Linewidth bias from a Gaussian spot spilling over a square target

A scatterometer infers a critical dimension d, the width of a line or the diameter of a hole, from the reflectance of a periodic target. If part of the light falls outside the target, the reflectance of the surroundings enters the signal. A fit that assigns the whole signal to the target then returns a shifted d. This section derives the shift for a centred Gaussian spot on a square target and evaluates it for an array of contact holes in a nitride film.

1. Premises and conventions

(a) The light is incident along the surface normal. In the plane of the sample its intensity is

I(x, y) = I₀ exp[−2(x² + y²)/w²].

Thus w is the radius at which the intensity has fallen to 1/e² of its central value, where e is the base of natural logarithms.

(b) The target is the square |x| ≤ L/2, |y| ≤ L/2, centred on the spot, with sides along x and y. The surroundings fill the rest of the plane.

(c) The local reflectance is R_T(d) at every point of the target and R_O at every point of the surroundings. R_O does not depend on the critical dimension d of the target. Scattering by the boundary itself is left out of the model.

(d) The reflected powers of the two regions add incoherently, and the detector collects both with equal efficiency. The measured reflectance R_M is the total reflected power divided by the total incident power.

(e) The fit uses R_T alone, as if all the light fell on the target. The parameters of R_T other than d are held at their true values, and the signal is free of noise.

(f) R_T is three times continuously differentiable near the true d, and its slope R_T′(d) is not zero. A prime denotes a derivative with respect to d.

The bias is defined as δ = d_fit − d. A positive bias means that the fit reports too large a dimension.

2. The fraction of power outside the target

The intensity is a product of a function of x and the same function of y, so the power on the square is I₀ times the square of a one-dimensional integral. Substituting u = √2 x/w gives

∫ exp(−2x²/w²) dx from −L/2 to L/2
= (w/√2) ∫ exp(−u²) du from −s to s
= √(π/2) w erf(s),

where

s = L/(√2 w), erf(s) = (2/√π) ∫ exp(−u²) du from 0 to s.

As L grows without limit, erf(s) tends to 1. The one-dimensional integral then tends to √(π/2) w, and the total incident power is

P = I₀ π w²/2.

Dividing the power on the square by P leaves [erf(s)]². The fraction outside is therefore

η = 1 − [erf(L/(√2 w))]².

The exponent 2 of the error function comes from the two directions in which the square confines the beam.

A direct integration over the outside region gives a second form. Divide the plane into eight equal sectors by the axes and diagonals of the square. In the sector 0 ≤ θ ≤ π/4, a ray from the centre leaves the square at radius ρ = L/(2 cos θ). The radial integral beyond this point is

∫ I₀ exp(−2r²/w²) r dr from ρ to ∞ = (I₀w²/4) exp(−2ρ²/w²).

Since 2ρ²/w² = s²/cos²θ, adding the eight sectors and dividing by P yields

η = (4/π) ∫ exp(−s²/cos²θ) dθ from 0 to π/4.

The integrand decreases as s increases, so η falls as the target grows and rises as the spot grows. In this range of θ, 1/cos²θ lies between 1 and 2. Replacing it by its lower limit gives the bound

η ≤ exp(−s²) = exp[−L²/(2w²)].

The same form gives the sensitivity to the spot radius. At fixed L, s is proportional to 1/w, so

d ln η/d ln w = −d ln η/d ln s = 2s² ⟨1/cos²θ⟩.

The angle brackets denote an average over 0 ≤ θ ≤ π/4 with weight exp(−s²/cos²θ). The average lies between 1 and 2, hence

2s² < d ln η/d ln w < 4s².

Differentiating the error-function form gives the value of this logarithmic derivative:

κ = d ln η/d ln w = 4s erf(s) exp(−s²)/(√π η).

3. The measured reflectance

By premise (d), the reflected power is the integral of the local reflectance times I(x, y). The reflectance is constant in each region, so it can be taken outside the integral over that region. The target receives power (1 − η)P and the surroundings receive ηP. Division by P gives

R_M = (1 − η) R_T(d) + η R_O.

With the contrast

Δ = R_O − R_T(d),

this becomes

R_M = R_T(d) + ηΔ.

The error in the signal is thus the product of the outside fraction and the reflectance contrast. It vanishes when the two reflectances are equal, even if η is not zero.

4. Conversion of the signal error into a bias

The fit matches the target reflectance to the measured value:

R_T(d + δ) = R_M = R_T(d) + ηΔ.

At η = 0 one solution is δ = 0. Because R_T′(d) ≠ 0, the implicit function theorem provides a unique smooth solution δ(η) near this point. This is the branch on which the fit is taken.

Differentiating the matching condition with respect to η gives

R_T′(d + δ) dδ/dη = Δ.

At η = 0 this yields dδ/dη = Δ/R_T′(d). To first order in η, the bias is therefore

δ₁ = η [R_O − R_T(d)]/R_T′(d)
= {1 − [erf(L/(√2 w))]²} [R_O − R_T(d)]/(dR_T/dd).

The sign follows from both the contrast and the slope. Bright surroundings raise the measured reflectance. If R_T increases with d, the fit answers with a larger d; if R_T decreases with d, it answers with a smaller d.

A second differentiation gives the next term:

R_T″(d + δ)(dδ/dη)² + R_T′(d + δ) d²δ/dη² = 0.

At η = 0, insertion of the first derivative gives

d²δ/dη² = −R_T″(d) Δ²/[R_T′(d)]³.

The Taylor expansion of δ(η) through second order is then

δ₂ = δ₁ − [R_T″(d)/(2R_T′(d))] δ₁².

The magnitude of the second-order term divided by that of δ₁ is |R_T″ δ₁/(2R_T′)|. For the first-order result to dominate this expansion, the ratio must be small compared with 1. A small η alone does not secure this, because a small slope R_T′ can make δ₁ large.

5. A fit to several wavelengths

The same argument applies to a spectrum. Let channel i have contrast Δ_i, slope a_i = dR_T,i/dd and positive fit weight q_i. Suppose that w, and therefore η, is the same in all channels and that at least one a_i is not zero. To first order, the weighted sum of squared residuals is

S(δ) = Σ q_i (a_i δ − ηΔ_i)².

Define

A = Σ q_i a_i², B = Σ q_i a_i Δ_i, C = Σ q_i Δ_i².

Completing the square gives

S(δ) = A(δ − ηB/A)² + η²(C − B²/A).

Since A is positive, the minimum is at

δ = η Σ q_i a_i Δ_i / Σ q_i a_i².

One channel returns δ₁. With several channels, the first-order bias vanishes if the weighted contrast spectrum is orthogonal to the slope spectrum, that is, if B = 0. The Cauchy–Schwarz inequality B² ≤ AC also gives the bound |δ| ≤ η√(C/A).

6. A reflectance model for contact holes

To obtain numbers, R_T(d) and R_O are now calculated from one optical model. A nitride film of thickness t and real refractive index n_N lies on a thick substrate of real refractive index n_S. All media are nonmagnetic. In the target, air-filled circular holes of diameter d pass through the film on a square lattice of pitch p. The surroundings are the same film without holes. The vacuum wavelength is λ.

The hole fraction is f = πd²/(4p²). At normal incidence the electric field is perpendicular to the hole axes. The model represents the perforated film by a uniform film whose permittivity ε obeys the two-dimensional Maxwell Garnett relation

(ε − n_N²)/(ε + n_N²) = −f g, g = (n_N² − 1)/(n_N² + 1).

Solving for ε and writing n = √ε gives

n = n_N √[(1 − fg)/(1 + fg)].

At f = 0 this returns n = n_N, the index of the surrounding film.

The film reflectance follows from the continuity of the tangential fields. Take the time factor exp(−iωt′), where t′ is time, and let k = 2π/λ. The film occupies 0 < z < t, with light incident from negative z. Scale the magnetic field so that a forward wave in a medium of index m has H = mE; then H = −(i/k) dE/dz. Let τ be the electric amplitude in the substrate at z = t. The solution in the film that matches E = τ and H = n_Sτ at z = t is

E(z) = τ{cos[nk(t − z)] − i(n_S/n) sin[nk(t − z)]}.

With β = nkt = 2πnt/λ, its values at z = 0 are

E(0) = τ[cos β − i(n_S/n) sin β],
H(0) = τ[n_S cos β − i n sin β].

For unit incident amplitude and reflected amplitude r, E(0) = 1 + r and H(0) = 1 − r. Their sum gives

2 = τ[(1 + n_S) cos β − i(n + n_S/n) sin β].

Hence |τ|² = 4/Q, where

Q = (1 + n_S)² cos²β + (n + n_S/n)² sin²β.

The indices are real, so no power is absorbed in the film. The transmitted fraction is n_S|τ|², and conservation of energy gives

R = 1 − 4n_S/Q.

R_T is this expression with the index n of the perforated film. R_O is the same expression with n = n_N.

The slope of R_T follows by the chain rule. Since df/dd = 2f/d,

dn/dd = −2gf n_N²/[n d (1 + fg)²].

Using dβ/dn = β/n,

dQ/dn = [(n + n_S/n)² − (1 + n_S)²](β/n) sin 2β
+ 2(n + n_S/n)(1 − n_S/n²) sin²β.

Therefore

R_T′(d) = (4n_S/Q²)(dQ/dn)(dn/dd).

All quantities in the bias formula are now defined.

7. Numerical illustration: a contact-hole target in nitride

Consider a square target of side L = 40 µm, with hole diameter d = 50 nm, pitch p = 100 nm and film thickness t = 100 nm. The wavelength is λ = 600 nm and the spot radius is w = 15 µm. The film index n_N = 2.0 and the substrate index n_S = 3.9 are assumed parameters. The reflectances and biases below are therefore those of the model.

The pitch is smaller than λ/n_S = 154 nm. At normal incidence the lattice then sends no propagating diffraction order other than the zeroth into air or substrate.

Spot and target size give

s = 1.886,
η = 0.0153, or 1.53 percent of the incident power.

The hole fraction is f = 0.196, and the effective index of the perforated film is n = 1.777. The film formula gives

R_T = 0.05153,
R_O = 0.1189,
Δ = 0.06734,
R_T′ = −0.001472 nm⁻¹.

The first-order bias is

δ₁ = ηΔ/R_T′ = −0.698 nm.

The surroundings are brighter than the target, while the target reflectance falls with increasing hole diameter. The fit therefore reports holes that are too small.

Solving R_T(d + δ) = R_M numerically, without expansion in η, gives δ = −0.685 nm. The second-order formula gives δ₂ = −0.684 nm.

The logarithmic sensitivity to spot radius is κ = 7.90. Since Δ and R_T′ do not depend on w, a small fractional increase of w raises the magnitude of δ₁ by κ times that fraction.

For a permitted bias magnitude of 0.1 nm, the first-order formula allows an outside fraction η = 0.00219. Solving erf(s) = √(1 − η) for s and using w = L/(√2 s) gives a largest spot radius of 12.3 µm on the same target.

The spot radius w is varied in the plot of the bias magnitude, with L = 40 µm, d = 50 nm, p = 100 nm, t = 100 nm, λ = 600 nm, n_N = 2.0 and n_S = 3.9 held fixed. The bias magnitude rises steeply with w, and the first-order curve crosses the permitted 0.1 nm at w = 12.3 µm. For large spots the first-order formula visibly overestimates the magnitude obtained by solving the matching condition numerically.

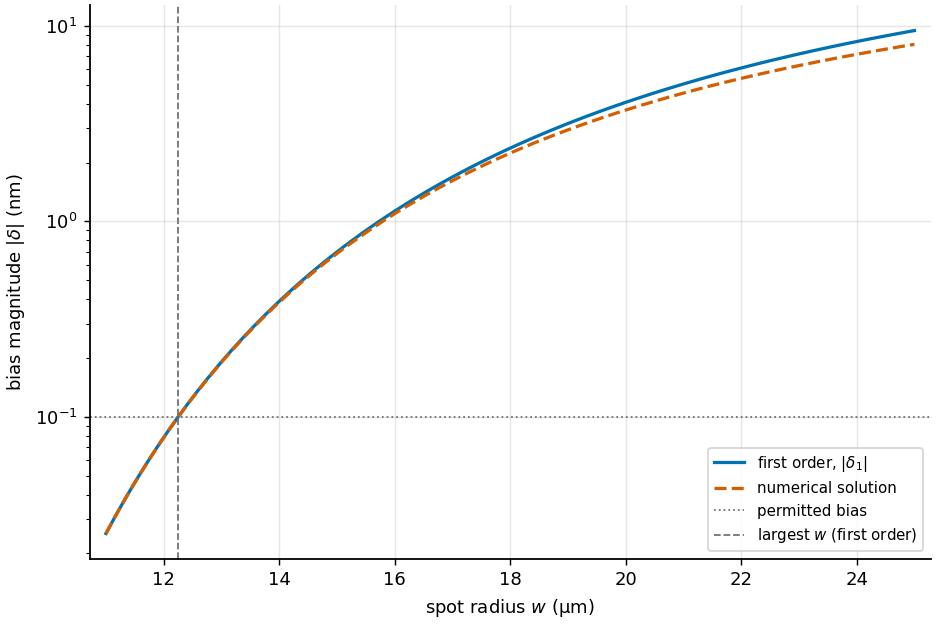

